For a tunnel transistor whose source valence band overlaps the channel conduction band, the point-tunnelling probability in scale-length form is

$$T=\exp\!\left[-\frac{4\lambda\sqrt{2m}\,E_g^{3/2}}{3\hbar\,(E_g+\Delta\Phi)}\right].$$

Here $E_g$ is the gap, $m$ the band-edge effective mass, $\lambda$ the electrostatic screening length and $\Delta\Phi>0$ the tunnel window, which is the source valence edge minus the conduction edge deep in the channel. Energies are electron energies, counted from the source valence edge, and $q>0$. Transport is one-dimensional along $x$, with the source at $x<0$. The WKB convention is $T=e^{-S}$ with $S=2\int\kappa\,dx$ between the classical turning points and a prefactor of one. The abbreviation $W=E_g+\Delta\Phi$ is used throughout.

## Comment 1, on "the field is $(E_g+\Delta\Phi)/(q\lambda)$"

**Problem.** The bands are flat in the source. In the channel the band shift $U(x)$ obeys the screening equation $\lambda^2U''=U-U_\infty$, with $U(0)=0$. Find $U_\infty$ and the largest field.

**Solution.** The conduction edge is $E_g+U(x)$. Deep in the channel it must lie at $-\Delta\Phi$, so $U_\infty=-(E_g+\Delta\Phi)=-W$. The gap enters the total drop because the conduction edge has to descend through the whole gap before the window starts to open.

The bounded solution is
$$U(x)=-W\left(1-e^{-x/\lambda}\right),\qquad U'(x)=-\frac{W}{\lambda}e^{-x/\lambda}.$$
The slope is steepest at $x=0$, where the field has magnitude
$$F=\frac{|U'(0)|}{q}=\frac{E_g+\Delta\Phi}{q\lambda}.$$
The tangent at this point reaches $-W$ at $x=\lambda$. Replacing the exponential by its tangent therefore gives a linear ramp of length $\lambda$ that carries the full drop. This replacement is a separate premise, and Comment 4 finds its price.

## Comment 2, on "a triangular barrier of height $E_g$"

**Problem.** On the linear ramp $U=-Wx/\lambda$ for $0\le x\le\lambda$, with flat bands outside, show that each energy $-\Delta\Phi\le E\le0$ meets the same barrier.

**Solution.** The valence edge $U(x)$ crosses $E$ at $x_1=-E\lambda/W$. The conduction edge $E_g+U(x)$ crosses $E$ at
$$x_2=\frac{(E_g-E)\lambda}{W}.$$
The condition $x_1\ge0$ requires $E\le0$, and $x_2\le\lambda$ requires $E\ge-\Delta\Phi$. These are the two edges of the window, so the whole forbidden stretch lies on the ramp. Its length is
$$x_2-x_1=\frac{E_g}{W}\lambda,$$
which does not contain $E$. Measured from the carrier's energy, the conduction edge is
$$w(x)=E_g+U(x)-E=E_g-\frac{W}{\lambda}(x-x_1).$$
It falls linearly from $E_g$ to zero. The height is $E_g$, not $E_g+\Delta\Phi$; the window enters through the slope.

## Comment 3, on "WKB gives"

**Problem.** Take the one-band decay constant $\kappa=\sqrt{2mw}/\hbar$ over the whole barrier and evaluate $T$.

**Solution.** On the ramp $dx=-(\lambda/W)\,dw$. Hence
$$S_1=\frac{2\sqrt{2m}}{\hbar}\,\frac{\lambda}{W}\int_0^{E_g}\sqrt{w}\,dw
=\frac{2\sqrt{2m}}{\hbar}\,\frac{\lambda}{W}\cdot\frac23E_g^{3/2}
=\frac{4\lambda\sqrt{2m}\,E_g^{3/2}}{3\hbar(E_g+\Delta\Phi)}.$$
With $T=e^{-S_1}$ this is the stated result. The factor 4/3 is the product of 2, from squaring the amplitude, and 2/3, from the square-root integral.

Since $S_1$ is proportional to $\lambda$, halving the screening length at fixed window turns $T$ into $\sqrt T$.

## Comment 4, on the tangent that replaced the exponential

**Problem.** Keep the one-band $\kappa$, but restore the exponential profile of Comment 1. Find the exponent at the top of the window, $E=0$, and bound its ratio to $S_1$.

**Solution.** Now $w=We^{-x/\lambda}-\Delta\Phi$, so $dx=-\lambda\,dw/(w+\Delta\Phi)$. With $w=u^2$,
$$S_2=\frac{2\lambda\sqrt{2m}}{\hbar}\int_0^{\sqrt{E_g}}\frac{2u^2\,du}{u^2+\Delta\Phi}
=\frac{4\lambda\sqrt{2m}}{\hbar}\left[\sqrt{E_g}-\sqrt{\Delta\Phi}\,\arctan\sqrt{\frac{E_g}{\Delta\Phi}}\right].$$
Put $s=\sqrt{E_g/\Delta\Phi}$. The ratio is
$$\frac{S_2}{S_1}=3\left(1+\frac1{s^2}\right)\left(1-\frac{\arctan s}{s}\right).$$

*Lower bound.* Because $e^{-x/\lambda}>1-x/\lambda$ for $x>0$, the exponential barrier lies above its tangent and is also longer. Thus $S_2>S_1$.

*Upper bound.* The ratio is below 3 if $\arctan s>s/(1+s^2)$. This holds because $\arctan s=\int_0^s dt/(1+t^2)$ and the integrand exceeds $1/(1+s^2)$ for $t<s$.

So $1<S_2/S_1<3$. The ratio tends to 1 for a window much wider than the gap and to 3 for a window that is just opening.

*Lower energies.* For $-\Delta\Phi<E<0$ the barrier starts at the point where $U=E$. From there the remaining drop is $W+E=E_g+(\Delta\Phi+E)$, again exponential with length $\lambda$. The formula for $S_2$ therefore holds with $\Delta\Phi$ replaced by $\Delta\Phi+E$. The integrand grows as this quantity shrinks, so $T$ falls towards the bottom of the window. The energy independence of Comment 2 belongs to the linear ramp.

## Comment 5, on the single mass $m$

**Problem.** The one-band $\kappa$ is largest at the valence edge, where the carrier passes into a propagating valence state and $\kappa$ has to vanish. Use instead the symmetric two-band dispersion
$$\varepsilon^2=\left(\frac{E_g}{2}\right)^2+(\hbar vk)^2,$$
with $\varepsilon$ counted from midgap and $v$ a constant velocity. Find the exponent for the linear ramp and for the exponential profile at $E=0$.

**Solution.** To second order in $k$ the conduction band is $\varepsilon=E_g/2+\hbar^2v^2k^2/E_g$, so $m=E_g/(2v^2)$. In the gap $k=i\kappa$ and $\varepsilon=E_g/2-w$. Therefore
$$\kappa^2=\frac{w(E_g-w)}{\hbar^2v^2}=\frac{2mw}{\hbar^2}\left(1-\frac{w}{E_g}\right).$$
The new bracket makes $\kappa$ vanish at the valence edge as well.

*Linear ramp.* With $\int_0^{E_g}\sqrt{w(1-w/E_g)}\,dw=\pi E_g^{3/2}/8$,
$$S_3=\frac{\pi\lambda\sqrt{2m}\,E_g^{3/2}}{4\hbar W}=\frac{3\pi}{16}\,S_1.$$
The dependence on $\lambda$, $m$, $E_g$ and $\Delta\Phi$ survives; the numerical factor drops.

*Exponential profile.* The exponent is
$$S_4=\frac{2\lambda\sqrt{2m}}{\hbar\sqrt{E_g}}\,J,\qquad J=\int_0^{E_g}\frac{\sqrt{w(E_g-w)}}{w+\Delta\Phi}\,dw.$$
Substitute $w=E_g/(1+t^2)$ and split into partial fractions:
$$J=2\int_0^\infty\left[\frac{W}{1+t^2}-\frac{E_g}{(1+t^2)^2}-\frac{W\Delta\Phi}{W+\Delta\Phi\,t^2}\right]dt.$$
The three integrals give
$$J=\pi\left[W-\frac{E_g}{2}-\sqrt{W\Delta\Phi}\right]=\frac{\pi}{2}\left(\sqrt W-\sqrt{\Delta\Phi}\right)^2,$$
where the last step uses $E_g=W-\Delta\Phi$. Hence
$$S_4=\frac{\pi\lambda\sqrt{2m}}{\hbar\sqrt{E_g}}\left(\sqrt W-\sqrt{\Delta\Phi}\right)^2.$$

## Comment 6, on two corrections that oppose each other

**Problem.** At which window does the triangular formula give the same exponent as the two-band exponential model at $E=0$?

**Solution.** Since $(\sqrt W-\sqrt{\Delta\Phi})(\sqrt W+\sqrt{\Delta\Phi})=E_g$,
$$\frac{S_4}{S_1}=\frac{3\pi}{4\left(1+\sqrt{\Delta\Phi/W}\right)^2}.$$
As the window grows from zero, $\sqrt{\Delta\Phi/W}$ rises from 0 towards 1, and the ratio falls steadily from $3\pi/4$ towards $3\pi/16$. It passes 1 once, at
$$\sqrt{\frac{\Delta\Phi}{W}}=r=\frac{\sqrt{3\pi}}{2}-1,\qquad \Delta\Phi^*=\frac{r^2}{1-r^2}\,E_g.$$
The prefactor of $E_g$ is 0.401. For smaller windows the triangle overestimates $T$ at the top of the window, relative to this model; for larger ones it underestimates it. The ratio $\Delta\Phi^*/E_g$ depends on neither $\lambda$ nor $m$.

How far does each correction, alone or combined, move the exponent away from the triangular formula as the window opens? The plot shows $S_2$, $S_3$ and $S_4$ at $E=0$, each divided by $S_1$, against $\Delta\Phi/E_g$; $\lambda$ and $m$ cancel in these ratios. The exponential profile alone keeps the ratio above 1 and the two-band dispersion alone keeps it below 1, while the two together cross 1 at $\Delta\Phi/E_g$ = 0.401.

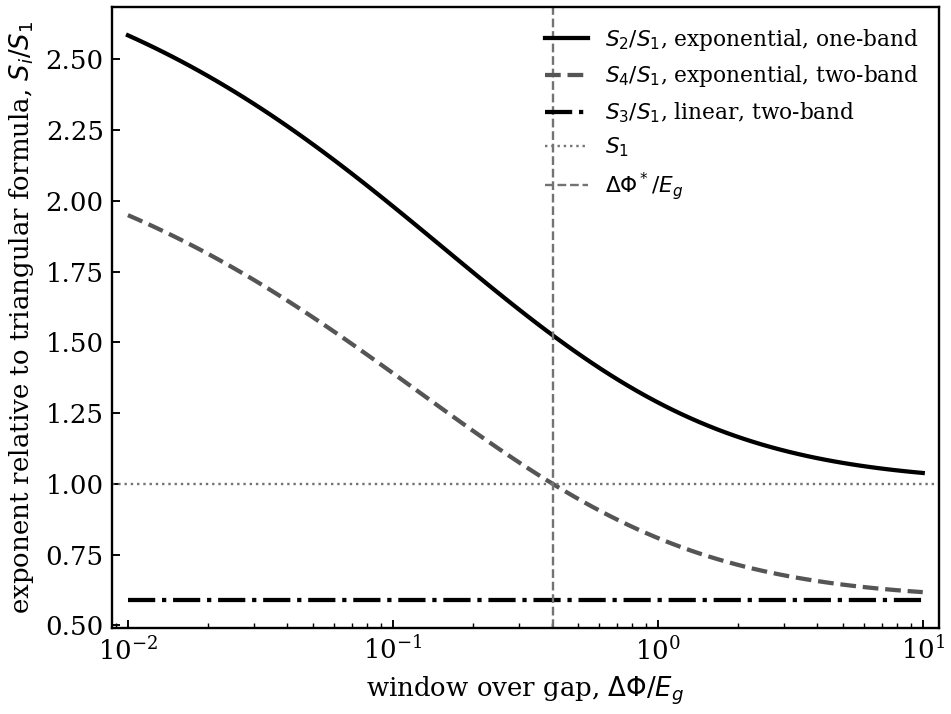

## Comment 7, on putting in numbers

**Problem.** A model carbon nanotube tunnel transistor has a gap of 0.6 eV. Assume a band-edge mass of 0.05 electron masses, a screening length of 3 nm and a window of 0.2 eV. Find $T$ at $E=0$ from each of the four exponents, the mean of $T$ over the window in the two-band exponential model, and the screening length for which the triangular formula gives a probability of 0.1.

**Solution.** The total drop $W$ is 0.800 eV and the peak field is 0.267 V/nm. The forbidden stretch at $E=0$ is $\lambda E_g/W$, or 2.25 nm, on the ramp and $\lambda\ln(W/\Delta\Phi)$, or 4.16 nm, on the exponential profile.

| Profile | Decay constant | Symbol | Exponent | $T$ at $E=0$ |
|---|---|---|---|---|
| linear | one-band | $S_1$ | 2.66 | 0.0698 |
| exponential | one-band | $S_2$ | 4.21 | 0.0148 |
| linear | two-band | $S_3$ | 1.57 | 0.208 |
| exponential | two-band | $S_4$ | 2.79 | 0.0616 |

The first row is the scale-length result, a tunnelling probability of **0.0698**. The crossing of Comment 6 lies at a window of 0.241 eV. The assumed window is below it, so $S_4$ exceeds $S_1$, but by less than a tenth: the longer exponential tail and the second band nearly cancel at this energy.

The cancellation does not extend over the window. Replacing $\Delta\Phi$ by $\delta=\Delta\Phi+E$ in $S_4$, and $W$ by $E_g+\delta$, as in Comment 4, gives the unweighted energy mean
$$\overline T=\frac1{\Delta\Phi}\int_0^{\Delta\Phi}e^{-S_4(\delta)}\,d\delta.$$
Its value is 0.0256. This is less than half of the triangular value, which the linear ramp assigns to each energy in the window.

Solving the triangular formula for the screening length gives
$$\lambda=\frac{3\hbar(E_g+\Delta\Phi)}{4\sqrt{2m}\,E_g^{3/2}}\ln\frac1T.$$
For a probability of 0.1 this is 2.59 nm. The tabulated exponents and probabilities belong to the model with its assumed mass, screening length and window.